# The constants $x_{22}$ and $g_{22}$ of a linear triatomic

## 1. Premises and conventions

Energies are divided by $hc$ and given as wavenumbers. Angular momenta are in units of $\hbar$.

**Coordinates.** The molecule moves on one Born–Oppenheimer surface of a nondegenerate electronic state with a linear minimum. It has two stretches, $s=1,3$, and a doubly degenerate bend, mode 2, with components $a,b$. The normal coordinates $q$ are rectilinear and dimensionless, with $[q,p]=i$. With $\rho^2=q_a^2+q_b^2$,

$$H_0=\tfrac12\sum_s\omega_s(p_s^2+q_s^2)+\tfrac12\omega_2(p_a^2+p_b^2+\rho^2).$$

**Potential.** By axial symmetry the potential $V$ depends on the bend through $\rho^2$. Its cubic and quartic parts are

$$V_3=\tfrac12\sum_s\phi_{s22}\,q_s\rho^2+U_3(q_1,q_3),$$

$$V_4=\tfrac1{24}\phi_{2222}\,\rho^4+\tfrac14\sum_{s,s'}\phi_{ss'22}\,q_sq_{s'}\rho^2+U_4(q_1,q_3).$$

$U_3$ and $U_4$ collect the pure stretching terms. The $\phi$ are derivatives at equilibrium: $\phi_{s22}=\partial^3V/\partial q_s\partial q_a^2$ and $\phi_{2222}=\partial^4V/\partial q_a^4$.

**Rotation.** We use Watson's Hamiltonian for a linear molecule, with the rotational constant at its equilibrium value $B$:

$$H_{\rm rot}=B\left[(J_x-\pi_x)^2+(J_y-\pi_y)^2\right].$$

The axial component of $\mathbf J$ equals the vibrational angular momentum $l=q_ap_b-q_bp_a$, so $J_x^2+J_y^2$ has the value $J(J+1)-l^2$. With Coriolis constants $\zeta_s$ and $\kappa_s=\sqrt{\omega_2/\omega_s}$,

$$\pi_x=\sum_s\zeta_s\left(\kappa_sq_sp_b-\kappa_s^{-1}q_bp_s\right),\qquad \pi_y=-\sum_s\zeta_s\left(\kappa_sq_sp_a-\kappa_s^{-1}q_ap_s\right).$$

**Ordering.** Relative to $H_0$, count $V_3$ as order $\lambda$, and $V_4$ and $B$ as order $\lambda^2$. The dependence of $B$ on the coordinates is counted as order $\lambda^3$, and all quantum numbers as order one. The energy through $\lambda^2$ then needs $V_4$ and $H_{\rm rot}$ in first order and $V_3$ through second order.

**No resonance.** Levels of $H_0$ with different $(v_1,v_2,v_3)$ are separated by much more than the matrix elements that join them. Section 6 relaxes this for one interaction.

**Definition of the constants.** Put $u_s=v_s+\tfrac12$ and $N=v_2+1$. Write the energy as

$$E=\sum_s\omega_su_s+\omega_2N+x_{22}N^2+g_{22}l^2+B\left[J(J+1)-l^2\right]+\dots\tag{1}$$

The dots stand for terms that are independent of $l$ and at most linear in $N$. The task is to collect the coefficients of $N^2$ and $l^2$.

## 2. Matrix elements

For each coordinate let $c=(q+ip)/\sqrt2$. For a stretch, $q_s=(c_s+c_s^\dagger)/\sqrt2$ gives

$$|\langle v_s\pm1|q_s|v_s\rangle|^2=\tfrac12\left(u_s\pm\tfrac12\right),\qquad\langle q_s^2\rangle=\langle p_s^2\rangle=u_s.\tag{2}$$

For the bend define the circular operators $c_\pm=(c_a\mp ic_b)/\sqrt2$. They describe two independent oscillators with occupation numbers $n_\pm$, and

$$v_2=n_++n_-,\qquad l=n_+-n_-.$$

Since $q_a+iq_b=c_-+c_+^\dagger$,

$$\rho^2=(c_-+c_+^\dagger)(c_-^\dagger+c_+)=(n_++n_-+1)+c_+^\dagger c_-^\dagger+c_+c_-.$$

So $\rho^2$ conserves $l$ and changes $v_2$ by $0$ or $\pm2$. The squared raising element is $(n_++1)(n_-+1)$, and the squared lowering element is $n_+n_-$. Insert $n_\pm=(N-1\pm l)/2$:

$$\langle\rho^2\rangle=N,\qquad P_\pm\equiv|\langle v_2\pm2,l|\rho^2|v_2,l\rangle|^2=\tfrac14\left[(N\pm1)^2-l^2\right].\tag{3}$$

Two combinations recur:

$$P_+-P_-=N,\qquad P_++P_-=\tfrac12(N^2-l^2+1).\tag{4}$$

Inserting a complete set of states between two factors $\rho^2$ gives

$$\langle\rho^4\rangle=N^2+P_++P_-=\tfrac12(3N^2-l^2+1).\tag{5}$$

States of equal $v_2$ and different $l$ are degenerate in $H_0$. The operators $V_3$, $V_4$ and $\pi_x^2+\pi_y^2$ are axially symmetric and conserve $l$. The term $-2B(J_x\pi_x+J_y\pi_y)$ changes a stretching quantum number, so it has no elements within a level. Hence the nondegenerate perturbation formulas apply at each $l$ through $\lambda^2$.

## 3. First order

**Cubic terms.** $V_3$ is odd under reversal of all $q$, so $\langle V_3\rangle=0$.

**Quartic terms.** By (5),

$$\tfrac1{24}\phi_{2222}\langle\rho^4\rangle=\frac{\phi_{2222}}{16}N^2-\frac{\phi_{2222}}{48}(l^2-1).\tag{6}$$

The mixed terms give $\tfrac14\sum_s\phi_{ss22}u_sN$, which is linear in $N$. The mean of $U_4$ contains neither $N$ nor $l$. Both belong to the dots in (1).

**Rotation.** The term linear in $\pi_x,\pi_y$ has zero mean. In $\pi_x^2+\pi_y^2$, products with $s\ne s'$ have zero mean as well. For the rest use (2), $\langle\rho^2\rangle=\langle p_a^2+p_b^2\rangle=N$, $\langle q_sp_s\rangle=i/2$ and $\langle q_ap_a+q_bp_b\rangle=i$; the reversed products have the conjugate means. Then

$$\langle H_{\rm rot}\rangle=B\left[J(J+1)-l^2\right]+B\sum_s\zeta_s^2\left[\left(\frac{\omega_2}{\omega_s}+\frac{\omega_s}{\omega_2}\right)u_sN-1\right].$$

The first term is written separately in (1). The second is linear in $N$ and free of $l$. Rotation therefore adds nothing to $x_{22}$ or $g_{22}$.

## 4. Second order

The shift of a state $n$ is

$$E^{(2)}=\sum_{m\ne n}\frac{|\langle m|V_3|n\rangle|^2}{E_n^{(0)}-E_m^{(0)}}.$$

Sort the products that arise from the square.

- $U_3$ with itself involves no bending operator and gives no $N$ or $l$.
- $U_3$ leaves the bend unchanged, so it interferes with $q_s\rho^2$ through the diagonal element $\langle\rho^2\rangle=N$. The denominators are $\pm\omega_s$. These products are linear in $N$ and free of $l$.
- $q_1\rho^2$ and $q_3\rho^2$ reach different states and do not interfere.

What remains is $\tfrac12\phi_{s22}q_s\rho^2$ with itself, for each $s$ separately. Define

$$S_s=2\omega_2+\omega_s,\qquad D_s=2\omega_2-\omega_s.$$

By (2) and (3) there are six intermediate states:

| $\Delta v_s$ | $\Delta v_2$ | squared element divided by $\phi_{s22}^2/8$ | $E_n^{(0)}-E_m^{(0)}$ |
|---|---|---|---|
| $+1$ | $0$ | $(u_s+\frac12)N^2$ | $-\omega_s$ |
| $-1$ | $0$ | $(u_s-\frac12)N^2$ | $+\omega_s$ |
| $+1$ | $+2$ | $(u_s+\frac12)P_+$ | $-S_s$ |
| $-1$ | $-2$ | $(u_s-\frac12)P_-$ | $+S_s$ |
| $-1$ | $+2$ | $(u_s-\frac12)P_+$ | $-D_s$ |
| $+1$ | $-2$ | $(u_s+\frac12)P_-$ | $+D_s$ |

The factor $u_s-\tfrac12$ vanishes at $v_s=0$, and $P_-$ vanishes at $v_2=|l|$. Nonexistent states thus get zero weight, and the table holds for the lowest levels too.

Add the rows in pairs. The first pair gives $-N^2/\omega_s$. The second and third give

$$\frac{-u_s(P_+-P_-)-\tfrac12(P_++P_-)}{S_s},\qquad\frac{-u_s(P_+-P_-)+\tfrac12(P_++P_-)}{D_s}.$$

With (4),

$$E_s^{(2)}=-\frac{\phi_{s22}^2}{8}\left[\frac{N^2}{\omega_s}+\frac{u_sN+\tfrac14(N^2-l^2+1)}{S_s}+\frac{u_sN-\tfrac14(N^2-l^2+1)}{D_s}\right].\tag{7}$$

## 5. Result

Read off the coefficients of $N^2$ and $l^2$ in (6) and (7):

$$x_{22}=\frac{\phi_{2222}}{16}-\sum_s\frac{\phi_{s22}^2}{32}\left(\frac4{\omega_s}+\frac1{S_s}-\frac1{D_s}\right),\tag{8}$$

$$g_{22}=-\frac{\phi_{2222}}{48}+\sum_s\frac{\phi_{s22}^2}{32}\left(\frac1{S_s}-\frac1{D_s}\right).\tag{9}$$

Since $1/S_s-1/D_s=-2\omega_s/(4\omega_2^2-\omega_s^2)$,

$$\boxed{x_{22}=\frac{\phi_{2222}}{16}-\frac1{16}\sum_s\phi_{s22}^2\,\frac{8\omega_2^2-3\omega_s^2}{\omega_s(4\omega_2^2-\omega_s^2)}}$$

$$\boxed{g_{22}=-\frac{\phi_{2222}}{48}-\frac1{16}\sum_s\phi_{s22}^2\,\frac{\omega_s}{4\omega_2^2-\omega_s^2}}$$

These hold through order $\lambda^2$, without resonance, and with the rotational energy written as $B[J(J+1)-l^2]$. If it is written as $BJ(J+1)$, the coefficient of $l^2$ becomes $g_{22}-B$ and $x_{22}$ is unchanged.

In the sum of (8) and (9) both $S_s$ and $D_s$ cancel:

$$x_{22}+g_{22}=\frac{\phi_{2222}}{24}-\sum_s\frac{\phi_{s22}^2}{8\omega_s}.\tag{10}$$

## 6. Removing the Fermi term

Take a centrosymmetric molecule of the CO₂ type. The antisymmetric stretch $q_3$ is odd under inversion and $\rho^2$ is even. Hence $\phi_{322}=0$, and the sums reduce to $s=1$.

Now let $D_1$ be comparable with $\phi_{122}$ or smaller (Fermi resonance). The last two rows of the table then violate the no-resonance premise. The states they connect share $2v_1+v_2$, $v_3$ and $l$; group such states into a block.

Van Vleck's quasi-degenerate perturbation theory keeps the elements inside a block as matrix elements and restricts the second-order sum to states outside it. The diagonal elements therefore lose the $1/D_1$ term of (7). Marking the constants after this removal by a star,

$$x_{22}^*=\frac{\phi_{2222}}{16}-\frac{\phi_{122}^2}{8\omega_1}-\frac{\phi_{122}^2}{32S_1},\qquad g_{22}^*=-\frac{\phi_{2222}}{48}+\frac{\phi_{122}^2}{32S_1}.\tag{11}$$

Comparison with (8) and (9) gives

$$x_{22}-x_{22}^*=-(g_{22}-g_{22}^*)=\frac{\phi_{122}^2}{32D_1},\tag{12}$$

so the sum (10) is unaffected. The removed interaction reappears off the diagonal. From (2) and (3), with the phases of the ladder operators,

$$\langle v_1+1,v_2-2,l|V_3|v_1,v_2,l\rangle=\frac{\phi_{122}}{4\sqrt2}\sqrt{(v_1+1)(v_2^2-l^2)}.\tag{13}$$

Label states as $v_1v_2^{|l|}v_3$. A state with $v_1=0$ and $v_2=|l|$ is alone in its block. The states $02^00$ and $10^00$ form a block of two, the Fermi dyad, with coupling

$$W=\frac{\phi_{122}}{2\sqrt2}.$$

This coupling has no correction of order $\lambda^2$. The two states differ in the parity of $v_1+v_2+v_3$, and every term of that order conserves this parity. If their diagonal energies are $E_A$ and $E_B$, the eigenvalues are

$$E_\pm=\tfrac12(E_A+E_B)\pm\sqrt{\tfrac14(E_A-E_B)^2+W^2}.\tag{14}$$

For $|W|\ll|D_1|$ this shifts $02^00$ by $W^2/D_1=\phi_{122}^2/(8D_1)$ in leading order. That equals the $1/D_1$ term of (7) at $u_1=\tfrac12$, $N=3$, $l=0$.

## 7. Illustration: a CO₂-type model

Assume the round model parameters $\omega_1$ = 1350 cm⁻¹, $\omega_2$ = 670 cm⁻¹, $\phi_{122}$ = 150 cm⁻¹ and $\phi_{2222}$ = 60 cm⁻¹. All values below belong to this model.

Here $D_1$ = −10 cm⁻¹ and $W$ = 53.0 cm⁻¹. Since $|W|>|D_1|$, the Fermi term must be removed. Equation (11) gives, in cm⁻¹:

| contribution | $x_{22}^*$ | $g_{22}^*$ |
|---|---|---|
| quartic | 3.750 | -1.250 |
| cubic, denominator $\omega_1$ | -2.083 | 0 |
| cubic, denominator $S_1$ | -0.261 | 0.261 |
| total | 1.405 | -0.989 |

The removed term (12) is -70.3 cm⁻¹. Keeping it would give $x_{22}$ = -68.9 cm⁻¹ and $g_{22}$ = 69.3 cm⁻¹. Either pair has the sum 0.417 cm⁻¹ required by (10).

To obtain levels, restrict the model to the vibrations of modes 1 and 2, with $\phi_{122}$ and $\phi_{2222}$ as its two anharmonic constants. By (6) and (7) the diagonal energies are

$$G^*=\omega_1u_1+\omega_2N+x_{22}^*N^2+g_{22}^*(l^2-1)-\frac{\phi_{122}^2}{8S_1}u_1N.$$

Measured from the ground state, they are 1350.2 cm⁻¹ for $02^00$ and 1349.0 cm⁻¹ for $10^00$. These two enter (14). The table compares the resulting levels with a numerical diagonalisation of the same two-mode Hamiltonian in the basis $v_1\le5$, $v_2\le|l|+12$. Entries are in cm⁻¹ above the ground state.

| level | from $G^*$ and (14) | diagonalisation |
|---|---|---|
| $01^10$ | 672.7 | 672.7 |
| lower dyad level | 1296.5 | 1296.9 |
| $02^20$ | 1346.2 | 1346.2 |
| upper dyad level | 1402.6 | 1402.2 |

The largest difference is 0.43 cm⁻¹. Before the Fermi coupling acts, $G^*(02^20)-G^*(02^00)=4g_{22}^*$ = −3.95 cm⁻¹. The coupling leaves $02^20$ in place and moves the two $l=0$ levels to either side of it, 106.1 cm⁻¹ apart.

The two dyad levels never come closer than $2W$ = 106.1 cm⁻¹, as the plot of (14) against $\omega_1$ shows for fixed $\omega_2$ = 670 cm⁻¹, $\phi_{122}$ = 150 cm⁻¹ and $\phi_{2222}$ = 60 cm⁻¹. They are closest where the diagonal energies of $02^00$ and $10^00$ cross, at $\omega_1=2\omega_2+8x_{22}^*$, and the model value $\omega_1$ = 1350 cm⁻¹ lies almost at this point. Away from it each level approaches one of the diagonal energies, the lower level changing from $10^00$ to $02^00$ as $\omega_1$ rises through the resonance.

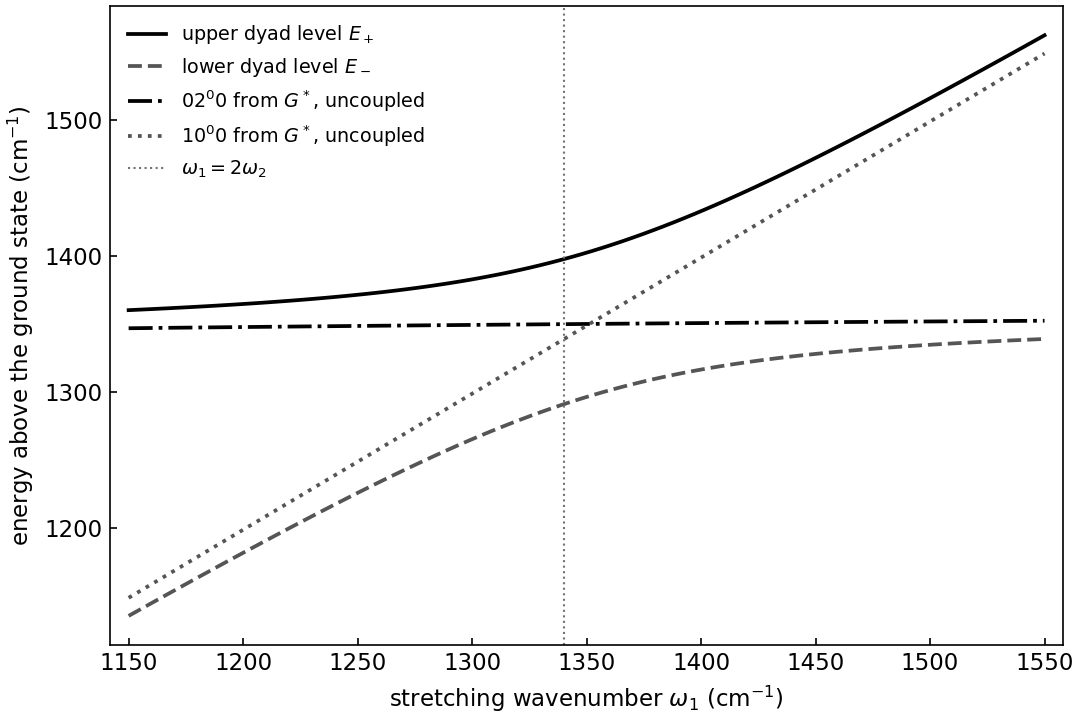

